# Heating of a thin insulating film on silicon under a rubbing contact

**Result.** A uniform flux $q$ enters a film of thickness $t$ and conductivity $k_f$ through a stationary disc of radius $a$. The substrate has conductivity $k_s$. For $t\ll a$ and $k_f\ll k_s$ the steady temperature rise, averaged over the disc, is

$$\bar T=q\left[\frac{8a}{3\pi k_s}+\frac{t}{k_f}\right].$$

The film term is the larger one when $t/a>8k_f/(3\pi k_s)$.

**Premises.** Conductivities are constant, the substrate is a half-space, the joint between film and substrate has no thermal resistance, and the surface outside the disc is insulated. Rises are counted from the temperature far away.

## Question

A porous organosilicate film on silicon has $t=$ 100 nm, $a=$ 10 µm and $q=$ 100 W/cm². Its conductivity is assumed to be 0.3 W/(m K); for silicon $k_s=$ 130 W/(m K) (compiled value, Ioffe Institute). How does $\bar T$ respond when one condition changes by a factor of two?

## Prediction by reasoning

The two terms act as resistances in series. Let $\varphi$ be the film's share of $\bar T$. Here $t/a=$ 0.0100 exceeds the threshold 0.00196, so $\varphi>1/2$.

- **Doubling $t$ or halving $k_f$** doubles the film term. $\bar T$ is multiplied by $1+\varphi$, which lies between 3/2 and 2.
- **Doubling $a$ at fixed $q$, or halving $k_s$,** doubles the substrate term. The factor is $2-\varphi$, between 1 and 3/2.
- **Doubling $a$ at fixed power $\pi a^2q$** also divides $q$ by 4. The factor is $(2-\varphi)/4$, between 1/4 and 3/8: the contact cools.

## Calculation

The model gives $\varphi=$ 0.836 and an initial $\bar T=$ 0.399 K.

| Change | New $\bar T$ (K) | Factor |
|---|---|---|
| $t$ doubled | 0.732 | 1.84 |
| $k_f$ halved | 0.732 | 1.84 |
| $a$ doubled, $q$ fixed | 0.464 | 1.16 |
| $k_s$ halved | 0.464 | 1.16 |
| $a$ doubled, power fixed | 0.116 | 0.291 |

## Proof

The surface flux is $qa\int_0^\infty J_1(\xi a)J_0(\xi r)\,d\xi$. For each $\xi$, the temperature varies with depth as a sum of $\cosh\xi z$ and $\sinh\xi z$ in the film and as $e^{-\xi z}$ below it. Continuity of temperature and flux gives the ratio of surface temperature to surface flux:

$$Z(\xi)=\frac{1}{k_f\xi}\,\frac{\beta+\tanh\xi t}{1+\beta\tanh\xi t},\qquad \beta=\frac{k_f}{k_s}.$$

The disc average of $J_0(\xi r)$ is $2J_1(\xi a)/(\xi a)$. With $x=\xi a$ and $\tau=t/a$,

$$\bar T=\frac{2qa}{k_f}\int_0^\infty\frac{J_1^2(x)}{x^2}\,\frac{\beta+\tanh x\tau}{1+\beta\tanh x\tau}\,dx.$$

The denominator lies between 1 and $1+\beta$, so it tends to 1 as $\beta\to0$. Since $\tanh(x\tau)/\tau\le x$ and $J_1^2/x$ is integrable, dominated convergence allows $\tanh x\tau$ to be replaced by $x\tau$ as $\tau\to0$. Two integrals remain:

$$\int_0^\infty\frac{J_1^2}{x}\,dx=\left[-\frac{J_0^2+J_1^2}{2}\right]_0^\infty=\frac12,$$

$$\int_0^\infty\frac{J_1^2}{x^2}\,dx=\left[\frac23\left(x(J_0^2+J_1^2)-J_0J_1\right)-\frac{J_1^2}{3x}\right]_0^\infty=\frac{4}{3\pi}.$$

The last value uses $x(J_0^2+J_1^2)\to2/\pi$. Hence

$$\bar T\simeq\frac{2qa}{k_f}\left[\frac{4\beta}{3\pi}+\frac{\tau}{2}\right]=q\left[\frac{8a}{3\pi k_s}+\frac{t}{k_f}\right],$$

where $\simeq$ means that the ratio of the two sides tends to 1 as $\beta$ and $\tau$ tend to zero.

Compared with the full integral, the two-term formula is close for $t\ll a$ and gives too large a rise once $t$ is comparable with $a$. Both are plotted against film thickness, with $a=$ 10 µm, $q=$ 100 W/cm², $k_f=$ 0.3 W/(m K) and $k_s=$ 130 W/(m K) held fixed. In thick films the formula keeps rising in proportion to $t$, while the full result bends over.

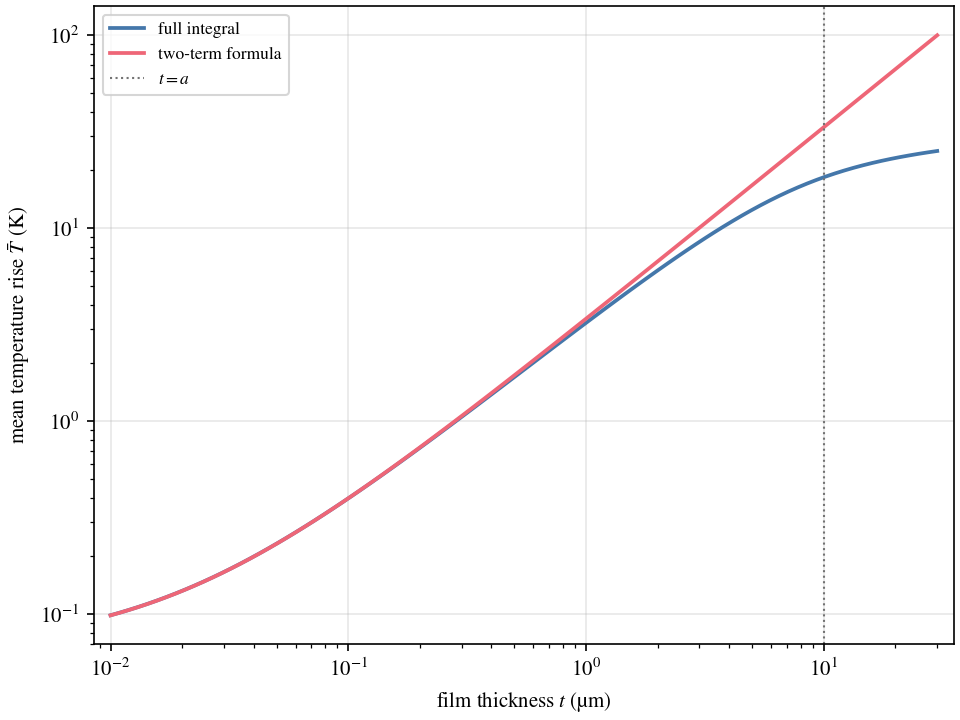

